# Dimer survival from the island density

During submonolayer growth, a new dimer either captures a third adatom or breaks up. The fraction $p$ that survives can be found from the ratio of the island density to the density that unbreakable dimers would give.

In the mean-field model used here, dimers are immobile, trimers are stable and capture numbers are constant. Once islands collect nearly all arriving atoms, each of the $N$ islands per site receives $1/N$ atoms per deposited monolayer. A dimer, given the same capture number, grows at this rate too. If it breaks up $\kappa$ times per monolayer, then

$$p=\frac{1}{1+\kappa N}.$$

The adatom density scales as $1/N$, so dimers form at a rate proportional to $1/N^2$, and stable islands appear at a rate proportional to $p/N^2$. Integrating over coverage gives $N^3\left(1+\tfrac34\kappa N\right)=N_0^3$, where $N_0$ is the density with unbreakable dimers at the same temperature and coverage. With $u=N/N_0$,

$$p=\frac{3u^3}{4-u^3}.$$

The figure shows $u$ at 0.1 ML for four dimer bond energies $E_b$, with model parameters typical of a close-packed metal surface.

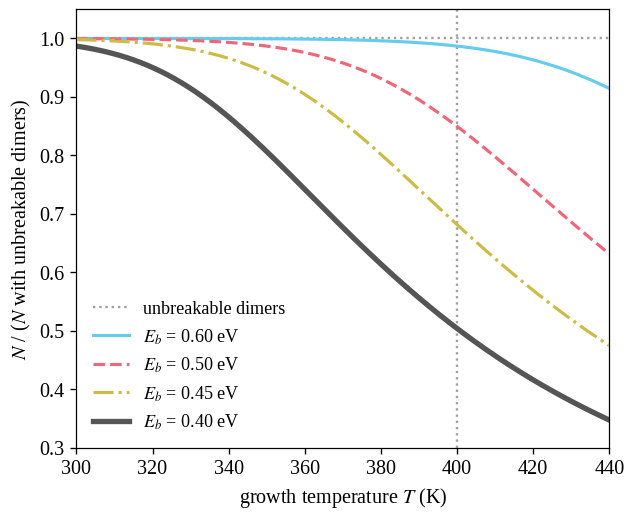

Follow the dotted vertical line at 400 K down to the dashed curve and insert its height for $u$. Only slightly more than half of the dimers formed at this coverage survive, although the island density has lost far less than half. Continue down to the thick dark curve: there $p$ is about 0.1.

The density responds so weakly because nucleation regulates itself. Fewer islands leave more adatoms on the terraces. On the thick curve at 400 K, the adatom density is about twice that with unbreakable dimers, so dimers form about four times as often. With one in ten surviving, stable islands still appear at roughly $4\times0.1=0.4$ of the unbreakable-dimer rate. A modest deficit in island density can therefore accompany extensive dimer break-up.